## Why a constant negative permittivity makes the Yee scheme unstable

A lossless metallic mask absorber has a real permittivity $\varepsilon<0$ at the exposure frequency. Entering this value as a constant in a time-domain scheme imposes it at every frequency. The result derived here is that each transverse grid mode then has a growth factor $G>1$ per time step, given by

$$G+\frac1G=2+\frac{4(c\Delta t)^2Q}{|\varepsilon|},\qquad Q=\sum_{i=x,y,z}\frac{\sin^2(k_i\Delta_i/2)}{\Delta_i^2}>0 .$$

Here $\Delta_i$ are the cell sizes, $\Delta t>0$ is the time step, $c$ is the vacuum speed of light and $\varepsilon$ is the relative permittivity. The relative permeability is 1.

### The update equations

The electric field $\mathbf E$ is stored at times $n\Delta t$ and the magnetic field $\mathbf H$ at times $(n+\tfrac12)\Delta t$. With the scaled field $\mathbf h=\sqrt{\mu_0/\varepsilon_0}\,\mathbf H$, which has the unit of $\mathbf E$, the source-free Yee scheme reads

$$\mathbf h^{n+1/2}=\mathbf h^{n-1/2}-c\Delta t\,\nabla_d\times\mathbf E^n,$$

$$\mathbf E^{n+1}=\mathbf E^n+\frac{c\Delta t}{\varepsilon}\,\nabla_d\times\mathbf h^{n+1/2}.$$

The discrete curl $\nabla_d\times$ replaces each derivative by a centred difference over one cell. Two abbreviations serve throughout:

$$\kappa_i=\frac{2}{\Delta_i}\sin\frac{k_i\Delta_i}{2},\qquad p=\frac{(c\Delta t)^2Q}{|\varepsilon|}.$$

They give $|\boldsymbol\kappa|^2=4Q$.

### First derivation: plane waves and elimination of the magnetic field

Let every field component vary in space as $e^{i\mathbf k\cdot\mathbf r}$. A centred difference then gives

$$\frac{e^{ik_i(x_i+\Delta_i/2)}-e^{ik_i(x_i-\Delta_i/2)}}{\Delta_i}=i\kappa_i\,e^{ik_ix_i},$$

so the discrete curl acts on the amplitudes as $i\boldsymbol\kappa\times$. With $\varepsilon=-|\varepsilon|$ the updates become

$$\mathbf h^{n+1/2}-\mathbf h^{n-1/2}=-ic\Delta t\,\boldsymbol\kappa\times\mathbf E^n,$$

$$\mathbf E^{n+1}-\mathbf E^n=-\frac{ic\Delta t}{|\varepsilon|}\,\boldsymbol\kappa\times\mathbf h^{n+1/2}.$$

Subtract from the second equation its own copy one step earlier, and insert the first equation:

$$\mathbf E^{n+1}-2\mathbf E^n+\mathbf E^{n-1}=-\frac{(c\Delta t)^2}{|\varepsilon|}\,\boldsymbol\kappa\times(\boldsymbol\kappa\times\mathbf E^n).$$

The component of $\mathbf E$ along $\boldsymbol\kappa$ does not change, because the electric update adds a vector perpendicular to $\boldsymbol\kappa$. For a transverse field, $\boldsymbol\kappa\cdot\mathbf E=0$, the double cross product equals $-|\boldsymbol\kappa|^2\mathbf E=-4Q\mathbf E$. Hence

$$\mathbf E^{n+1}-2\mathbf E^n+\mathbf E^{n-1}=4p\,\mathbf E^n .$$

The ansatz $\mathbf E^{n+1}=G\mathbf E^n$ turns this into $G-2+1/G=4p$, which is the stated relation. Written as $G^2-(2+4p)G+1=0$, it has two roots with product 1 and sum $2+4p>2$. Both are real and positive, and the larger one is

$$G=\left(\sqrt p+\sqrt{1+p}\right)^2>1 .$$

The smaller root is $1/G$.

### Second derivation: standing waves and a conserved energy

Now take a closed box with perfectly conducting walls and $N_i$ cells along axis $i$. Set $k_i=\pi m_i/(N_i\Delta_i)$ with integers $1\le m_i\le N_i-1$. The real patterns

$$E_x=A_x\cos k_xx\,\sin k_yy\,\sin k_zz,$$

$$h_x=B_x\sin k_xx\,\cos k_yy\,\cos k_zz,$$

and their cyclic counterparts give zero tangential electric field on the walls. A centred difference sends $\sin k_ix_i$ to $\kappa_i\cos k_ix_i$ and $\cos k_ix_i$ to $-\kappa_i\sin k_ix_i$. The curl of the electric pattern is therefore a magnetic pattern with amplitude $\boldsymbol\kappa\times\mathbf A$. The curl of the magnetic pattern is an electric pattern with amplitude $-\boldsymbol\kappa\times\mathbf B$.

Choose a unit vector $\mathbf e\perp\boldsymbol\kappa$ and set $\mathbf f=\boldsymbol\kappa\times\mathbf e/|\boldsymbol\kappa|$. With $\mathbf A=a\,\mathbf e$, $\mathbf B=b\,\mathbf f$ and $\sigma=c\Delta t|\boldsymbol\kappa|$, the scheme reduces to two real numbers per step:

$$b_{n+1/2}=b_{n-1/2}-\sigma a_n,\qquad a_{n+1}=a_n+\frac{\sigma}{\varepsilon}\,b_{n+1/2}.$$

**The conserved quantity.** Define

$$W_n=\varepsilon a_n^2+b_{n-1/2}\,b_{n+1/2}.$$

This is the discrete field energy of the mode up to a constant factor. Its electric part changes in one step by

$$\varepsilon(a_{n+1}-a_n)(a_{n+1}+a_n)=\sigma b_{n+1/2}(a_{n+1}+a_n).$$

Its magnetic part changes by

$$b_{n+1/2}(b_{n+3/2}-b_{n-1/2})=-\sigma b_{n+1/2}(a_{n+1}+a_n).$$

The sum is zero, so $W_n$ is constant for either sign of $\varepsilon$.

**Its shape for negative permittivity.** Let $\mu_n=\tfrac12(b_{n-1/2}+b_{n+1/2})$. Then $b_{n\mp1/2}=\mu_n\pm\tfrac12\sigma a_n$, and for $\varepsilon=-|\varepsilon|$

$$W_n=\mu_n^2-g^2a_n^2,\qquad g^2=|\varepsilon|+\frac{\sigma^2}{4}=|\varepsilon|(1+p).$$

The last step uses $\sigma^2=4p|\varepsilon|$. The conserved energy is a difference of squares. Its level curves are hyperbolas, so conservation sets no bound on the fields. It factorises as $-W_n=L_n^+L_n^-$ with $L_n^\pm=ga_n\mp\mu_n$.

**The motion along the hyperbola.** In the variables $a$ and $\mu$ one full step is

$$a_{n+1}=(1+2p)a_n-\frac{\sigma}{|\varepsilon|}\mu_n,$$

$$\mu_{n+1}=(1+2p)\mu_n-\frac{\sigma g^2}{|\varepsilon|}a_n .$$

Multiplying the first line by $g$ and subtracting or adding the second gives

$$L^\pm_{n+1}=\lambda_\pm L^\pm_n,\qquad \lambda_\pm=1+2p\pm\frac{\sigma g}{|\varepsilon|}.$$

Conservation of $L^+L^-$ requires $\lambda_+\lambda_-=1$. With $G=\lambda_+$ the sum of the two factors is

$$G+\frac1G=2+4p .$$

This is the same relation. Since $\sigma g/|\varepsilon|>0$, $G$ exceeds 1. The combination $L^+$ grows while $L^-$ shrinks, and the energy stays constant throughout.

### What each route assumes

| | First derivation | Second derivation |
|---|---|---|
| Grid | unbounded or periodic | closed box, conducting walls |
| Fields | complex plane waves | real standing waves |
| Central step | elimination of $\mathbf h$ | conservation of $W_n$ |
| Source of $G>1$ | root sum above 2 | indefinite energy |

Both routes assume a uniform, isotropic, source-free medium with constant real $\varepsilon<0$, the update equations above, and a transverse mode with $Q>0$. The first needs translation invariance, so that a plane wave keeps its shape. The second replaces this by the wall conditions.

### No time step cures the growth

Since $p>0$ for every $\Delta t>0$, $G>1$ for every time step. The growth rate per unit time is

$$\Gamma=\frac{\ln G}{\Delta t}=\frac{2}{\Delta t}\,\operatorname{arsinh}\!\left(c\Delta t\sqrt{\frac{Q}{|\varepsilon|}}\right).$$

From $\operatorname{arsinh}(u)/u=\int_0^1 dx/\sqrt{1+u^2x^2}$, which falls as $u$ rises, a shorter time step makes $\Gamma$ larger. The limit for $\Delta t\to0$ is $2c\sqrt{Q/|\varepsilon|}$. The growth thus belongs to the constant negative permittivity itself and survives in continuous time.

For positive $\varepsilon$ the same elimination gives $G+1/G=2-4(c\Delta t)^2Q/\varepsilon$. In vacuum with cubic cells of size $\Delta$, where $Q\le3/\Delta^2$, this keeps $|G|=1$ for $c\Delta t<\Delta/\sqrt3$. Write $c\Delta t=S\Delta/\sqrt3$ with $S<1$.

**Model absorber.** Take a vacuum wavelength of 193 nm, cubic cells of 2 nm and $S$ = 0.9. The uniform model metal has an assumed $|\varepsilon|$ of 5. The time step is 0.00347 fs, and one optical period takes 186 steps. For equal phase advance $\theta=k_i\Delta$ along all three axes, $p=S^2\sin^2(\theta/2)/|\varepsilon|$. Let the growing part of a mode start from an assumed rounding error of 10⁻¹⁶ relative to a unit field. It reaches unity after $N=\ln(1/\text{error})/\ln G$ steps.

| $\theta$ | $p$ | $G$ | $N$ |
|---|---|---|---|
| $\pi$ | 0.162 | 2.19 | 46.9 |
| $\pi/2$ | 0.0810 | 1.75 | 65.6 |
| $\pi/10$ | 0.00396 | 1.13 | 293 |

The modes of the first two rows reach unity within one optical period. For $\theta=\pi$ the growth rate is 226 fs$^{-1}$. Halving the time step raises it to 231 fs$^{-1}$, and the limit of vanishing time step is 232 fs$^{-1}$.

The growth rate $\Gamma$ is plotted against the time step $\Delta t$ for the three phase advances of the table, with $|\varepsilon|$ = 5 and cubic cells of 2 nm held fixed. Shortening the time step lowers none of the curves, and the rise towards small $\Delta t$ is clearest for $\theta=\pi$.

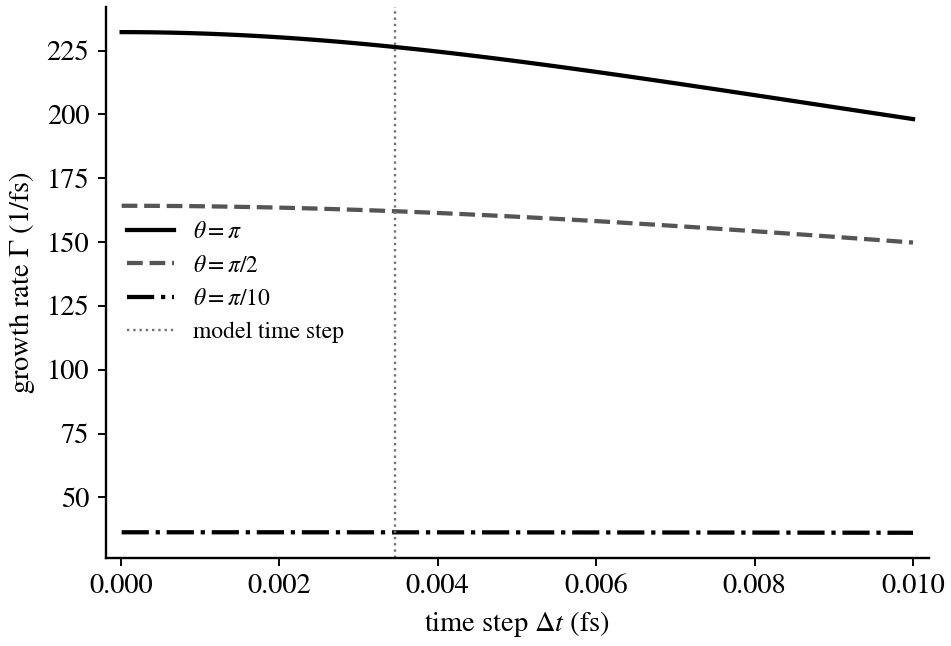

### A dispersive replacement

A stable Yee calculation needs a different material law. A lossless Drude medium supplies one through a scaled current $\mathbf j=\mathbf J/\varepsilon_0$ and a plasma frequency $\omega_p>0$:

$$\mathbf j^{n+1/2}=\mathbf j^{n-1/2}+\omega_p^2\Delta t\,\mathbf E^n,$$

$$\mathbf E^{n+1}=\mathbf E^n+c\Delta t\,\nabla_d\times\mathbf h^{n+1/2}-\Delta t\,\mathbf j^{n+1/2}.$$

The magnetic update is unchanged. Subtracting successive electric updates gives, for transverse modes,

$$G+\frac1G=2-4(c\Delta t)^2Q-(\omega_p\Delta t)^2 .$$

For longitudinal modes the term with $Q$ is absent. On cubic cells the right side lies strictly between $-2$ and 2 for all modes if

$$S^2+\frac{(\omega_p\Delta t)^2}{4}<1 .$$

Then $|G|=1$ and $G\ne1$, so $\mathbf E$ oscillates with bounded amplitude. The fields $\mathbf h$ and $\mathbf j$ are running sums of these oscillations and stay bounded too.

For fields varying as $e^{-i\omega n\Delta t}$, the current update gives the discrete medium the permittivity

$$\varepsilon_d(\omega)=1-\frac{(\omega_p\Delta t)^2}{4\sin^2(\omega\Delta t/2)} .$$

Requiring $\varepsilon_d(\omega_0)=-|\varepsilon|$ at the exposure frequency $\omega_0$ fixes

$$\omega_p\Delta t=2\sqrt{1+|\varepsilon|}\,\sin\frac{\omega_0\Delta t}{2}.$$

For the model absorber this gives $\omega_p$ = 23.9 rad/fs. The left side of the stability condition is 0.812, below 1. The Drude model therefore reproduces the chosen negative permittivity at the exposure frequency and remains stable at the time step for which the constant permittivity diverges.